## Constant fluorine density as the cheapest clean recipe

A chamber clean supplies F atoms at a rate $G$ (atoms per second) and keeps a spatially uniform F density $n$ (atoms per volume). The quasi-steady balance is

$$G=(L+kA)\,n+Kn^2 .$$

Here $A$ is the area still covered by silicon, and $kn$ is the number of F atoms consumed by etching per area and time. The term $Ln$ collects pumping and surface recombination on the hardware. The term $Kn^2$ counts the F atoms lost by volume recombination. With the convention that $k_r n^2$ is the number of $\mathrm{F_2}$ molecules formed per volume and time, a chamber of volume $V$ has $K=2k_rV$.

The premises are these:

- Four F atoms remove one silicon atom as $\mathrm{SiF_4}$, and $\mathrm{F_2}$ neither etches nor dissociates.
- The film is thin compared with the dimensions of the surfaces it covers, so that etching changes its thickness but not the area of a region until that region clears.
- Temperature and pumping speed are held fixed, and an argon make-up flow keeps the total pressure fixed. The coefficients $L$, $k$ and $K$ are then taken as constants.
- Each F atom supplied costs $c_g>0$, each second of chamber time costs $c_t>0$, and nothing else is charged. The clean ends when the last film is gone.

### Problem 1: A clock that does not depend on the recipe

The film has local thickness $h$ and atomic density $N$. Show that the remaining area depends on the recipe through the dose $D(t)=\int_0^t n\,dt'$ alone, and write the total cost as an integral over $D$.

**Solution.** The film recedes at the speed

$$v=\frac{kn}{4N},$$

because $kn$ atoms of F arrive in reactions per area and time, and four of them remove one silicon atom. Integration over time gives a removed depth $kD/(4N)$ at every point that is still covered. A region of thickness $h$ therefore clears at the dose

$$D_h=\frac{4Nh}{k}.$$

The remaining area is the area on which $h>kD/(4N)$. This defines a function $A(D)$ fixed by the initial film. The clean ends at $D_e=4Nh_{\max}/k$, whatever the schedule $n(t)>0$ was.

The cost is $C=\int(c_gG+c_t)\,dt$. Since $dt=dD/n$,

$$C=\int_0^{D_e}\left[c_g\bigl(L+kA(D)\bigr)+c_gKn+\frac{c_t}{n}\right]dD .$$

The first part contains no $n$. Its etching term can be evaluated with the substitution $z=kD/(4N)$:

$$k\int_0^{D_e}A\,dD=4N\int_0^{h_{\max}}\text{area}(h>z)\,dz=4NV_f ,$$

where $V_f$ is the initial film volume. This is the four F atoms per silicon atom, which every complete clean must pay for.

### Problem 2: The optimal density

Find the schedule that minimises $C$, and find the extra cost of any other schedule.

**Solution.** At each dose the recipe can choose $n$ freely, and this choice does not alter $A(D)$ at any later dose. The integral is therefore minimised point by point. The part to minimise is

$$\varphi(n)=c_gKn+\frac{c_t}{n},\qquad \varphi'(n)=c_gK-\frac{c_t}{n^2}.$$

For $K>0$ the derivative is negative below, and positive above, the density

$$\boxed{\,n_*=\sqrt{\frac{c_t}{c_gK}}\,}$$

Neither $A$ nor $L$ appears, so the optimal density is the same throughout the clean. Completing the square gives

$$\varphi(n)-\varphi(n_*)=c_gK\,\frac{(n-n_*)^2}{n},\qquad \varphi(n_*)=2\sqrt{c_tc_gK}=\frac{2c_t}{n_*}.$$

Multiplying by $dD=n\,dt$ and integrating over the duration $T$ of the clean yields

$$C-C_*=c_gK\int_0^{T}(n-n_*)^2\,dt .$$

The right side is never negative, and for continuous or piecewise continuous schedules it vanishes only if $n=n_*$ apart from isolated instants. This proves that the minimum is global. The minimum cost is

$$C_*=c_g\,(LD_e+4NV_f)+\frac{2c_tD_e}{n_*}.$$

With $u=n/n_*$ the extra cost per dose is $(c_t/n_*)(u+1/u-2)$. It is unchanged when $u$ is replaced by $1/u$. Running at twice the optimal density thus costs the same extra amount as running at half of it, namely $c_t/(2n_*)$ per unit dose.

### Problem 3: The flow that holds the density

Find the optimal supply rate. What must it do when a region of area $\Delta A$ clears, and does the storage of F in the chamber volume change the answer?

**Solution.** Insert $n_*$ in the balance and use $Kn_*^2=c_t/c_g$:

$$G_*(A)=(L+kA)\,n_*+\frac{c_t}{c_g}.$$

The last term has a direct meaning. At the optimum, the F atoms lost per second by volume recombination cost as much as one second of chamber time.

When an area $\Delta A$ clears, the supply must fall by

$$\Delta G=k\,n_*\,\Delta A .$$

A film that clears region by region gives a staircase in $G$. A film with a continuous spread of thickness gives a continuous decline. In both cases the density stays put and the flow follows the area.

With storage included, the balance reads

$$V\frac{dn}{dt}=G-(L+kA)n-Kn^2 .$$

If $G$ drops by $\Delta G$ at the instant the area clears, the right side stays zero and $n$ remains at $n_*$. Now compare all continuous schedules that begin and end at the prescribed density $n_*$. Storage adds $c_gV\,[n(T)-n(0)]=0$ to their cost, so the formula for $C-C_*$ still holds and the constant density remains optimal.

### Problem 4: A limited gas supply

The gas system can deliver at most $G_m$. Find the cheapest recipe under this limit, within the quasi-steady balance.

**Solution.** At fixed $A$, the supply $G$ increases with $n$. The limit $G\le G_m$ is therefore equivalent to $n\le n_m(A)$, where $n_m$ is the positive root of the balance:

$$n_m(A)=\frac{-(L+kA)+\sqrt{(L+kA)^2+4KG_m}}{2K}.$$

The limit depends on $A(D)$, which the recipe cannot alter, so the minimisation still proceeds point by point. Since $\varphi$ decreases for $n<n_*$, the best allowed density is

$$n=\min\{n_*,\,n_m(A)\}.$$

The two entries are equal at the area

$$A_s=\frac{G_m-Ln_*-Kn_*^2}{k\,n_*}.$$

While $A>A_s$, the cheapest recipe runs at the full flow $G_m$, and its density lies below $n_*$. Once $A\le A_s$, it holds $n_*$ and lets the flow fall with the area. If $A_s<0$, the full flow is kept to the end.

The case $K=0$ shows what recombination does. Then $\varphi=c_t/n$ decreases at every density, no finite optimum exists without a limit, and the full flow is the cheapest recipe throughout.

### Problem 5: Recipe for a large panel chamber

A model panel chamber is coated with amorphous silicon and cleaned with $\mathrm{NF_3}$ from a remote plasma source. Each $\mathrm{NF_3}$ molecule is taken to deliver three F atoms to the chamber, and its nitrogen leaves as $\mathrm{N_2}$. The film covers two regions: a thin one, $a$, and a thick one, $b$. Prices are in an arbitrary cost unit. The data are:

| Quantity | Value | Status |
|---|---:|---|
| $\mathrm{NF_3}$ price $P$ | 30 per kg | assumed |
| chamber time $c_t$ | 0.02 per s | assumed |
| $\mathrm{NF_3}$ molecular mass $m$ | 71.0 amu | given |
| chamber volume $V$ | 2 m³ | given |
| recombination coefficient $k_r$ | 10⁻¹⁶ cm³/s | assumed |
| etch coefficient $k$ | 0.5 m/s | assumed |
| pumping speed $S$ | 1 m³/s | given |
| surface recombination $W$ | 0.5 m³/s | assumed |
| film atomic density $N$ | 5 × 10²² cm⁻³ | assumed |
| areas $A_a$, $A_b$ | 8 m², 2 m² | given |
| thicknesses $h_a$, $h_b$ | 2000 nm, 3000 nm | given |
| total pressure, gas temperature | 2 Torr, 400 K | given |

The linear loss is $L=S+W$. One standard litre per minute (slm) is counted at 273.15 K and 1 atm. Find the optimal density, the two $\mathrm{NF_3}$ flows and the argon flows that keep the pressure fixed.

**Solution.** The price per F atom is

$$c_g=\frac{Pm}{3},$$

which is 1.18 × 10⁻²⁴ cost units. The recombination constant $K=2k_rV$ is 4.00 × 10⁻²² m⁶/s. The boxed result gives

$n_*$ = 6.51 × 10¹⁵ cm⁻³.

At this density the film recedes at 16.3 nm/s. Region $a$ clears after 123 s and region $b$ after 184 s.

The $\mathrm{NF_3}$ flow is $G_*/3$. Its parts, in slm, are:

| Part of the $\mathrm{NF_3}$ flow | Both regions covered | Region $b$ alone |
|---|---:|---:|
| etching, $kAn_*/3$ | 24.2 | 4.85 |
| pumping and surfaces, $Ln_*/3$ | 7.27 | 7.27 |
| volume recombination, $Kn_*^2/3$ | 12.6 | 12.6 |
| total | 44.1 | 24.7 |

Only the etching part changes when region $a$ clears.

For the argon flow, count the particles that leave. The pump removes $SN_t$ particles per second, where $N_t=p/(k_BT)$ is the total gas density. In the quasi-steady state the cleaning chemistry supplies

$$R=\frac{G}{6}+\frac{kAn}{4}+Sn+\frac{Wn+Kn^2}{2}$$

of them, as $\mathrm{N_2}$, $\mathrm{SiF_4}$, F and $\mathrm{F_2}$ in this order. Argon supplies the rest, $SN_t-R$. This is 30.5 slm while both regions are covered and 54.7 slm afterwards. At constant density the argon flow rises by $\tfrac{5}{12}kA_an_*$ at the step, since $G/6$ falls by $kA_an_*/6$ and the $\mathrm{SiF_4}$ output by $kA_an_*/4$.

### Problem 6: What the flow step saves

For the chamber of Problem 5, compare four schedules:

1. constant density $n_*$;
2. the initial optimal flow held to the end;
3. the single constant flow with the lowest cost;
4. the cheapest recipe when the gas system delivers at most 30 slm of $\mathrm{NF_3}$.

**Solution.** Let phase 1 have area $A_a+A_b$ and phase 2 area $A_b$. Their doses follow from Problem 1:

$$\Delta D_1=\frac{4Nh_a}{k},\qquad \Delta D_2=\frac{4N(h_b-h_a)}{k}.$$

A flow $G_i$ in phase $i$ produces the density

$$n_i=\frac{-(L+kA_i)+\sqrt{(L+kA_i)^2+4KG_i}}{2K}.$$

The phase lasts $\Delta D_i/n_i$, and the cost is

$$C=\sum_{i=1}^{2}(c_gG_i+c_t)\frac{\Delta D_i}{n_i}.$$

For schedule 3, set $G_1=G_2=G$ and minimise the extra cost

$$E(G)=c_gK\sum_{i=1}^{2}\frac{(n_i-n_*)^2}{n_i}\,\Delta D_i .$$

Below the smaller of the two optimal flows both densities lie under $n_*$, and raising $G$ lowers both terms. Above the larger one both densities exceed $n_*$, and lowering $G$ lowers both terms. The minimum therefore lies between the two optimal flows, where $dE/dG=0$ is solved numerically.

For schedule 4, Problem 4 gives the switching area $A_s$ = 4.17 m². It lies between $A_b$ and $A_a+A_b$, so phase 1 runs at the limit and phase 2 at $n_*$. The results are:

| Schedule | Flow, phase 1 (slm) | Flow, phase 2 (slm) | Time (s) | $\mathrm{NF_3}$ (kg) | Cost |
|---|---:|---:|---:|---:|---:|
| 1. constant density | 44.1 | 24.7 | 184 | 0.367 | 14.68 |
| 2. initial flow held | 44.1 | 44.1 | 165 | 0.385 | 14.85 |
| 3. best single flow | 38.2 | 38.2 | 184 | 0.371 | 14.81 |
| 4. limited supply | 30 | 24.7 | 228 | 0.345 | 14.91 |

The argon flow stays positive in all four cases. At fixed area, $R$ increases with $n$; the largest density is $n_*$ in phase 1 and that of schedule 2 in phase 2, and $R<SN_t$ holds for both.

Holding the initial flow shortens the clean, but in phase 2 it raises the density to 1.45 times $n_*$. The additional gas costs more than the time saved. The total cost rises by 1.17 percent over schedule 1, and the best single flow still costs 0.880 percent more. The supply limit adds 1.59 percent.

Why can no single flow match the cost of constant density? The plot shows the extra cost over schedule 1, as a percentage of that schedule's cost, against an $\mathrm{NF_3}$ flow held through both phases, with the chamber data and prices of Problem 5 fixed. The phase 1 part vanishes at 44.1 slm and the phase 2 part at 24.7 slm, so their sum never reaches zero and is smallest in between, at 38.2 slm.

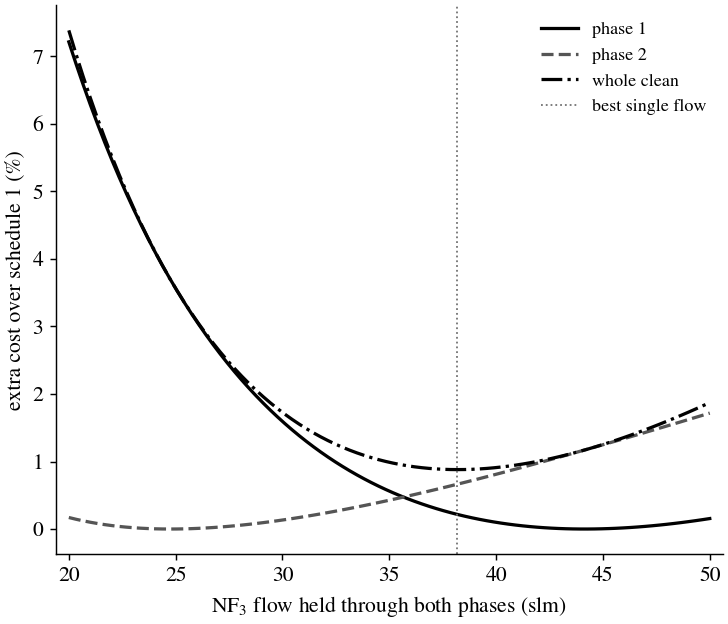

These figures belong to the model chamber and its assumed prices and coefficients. The recipe itself follows from the stated premises: hold $n_*=\sqrt{c_t/(c_gK)}$, and reduce the $\mathrm{NF_3}$ flow by $kn_*\Delta A/3$ whenever an area $\Delta A$ clears.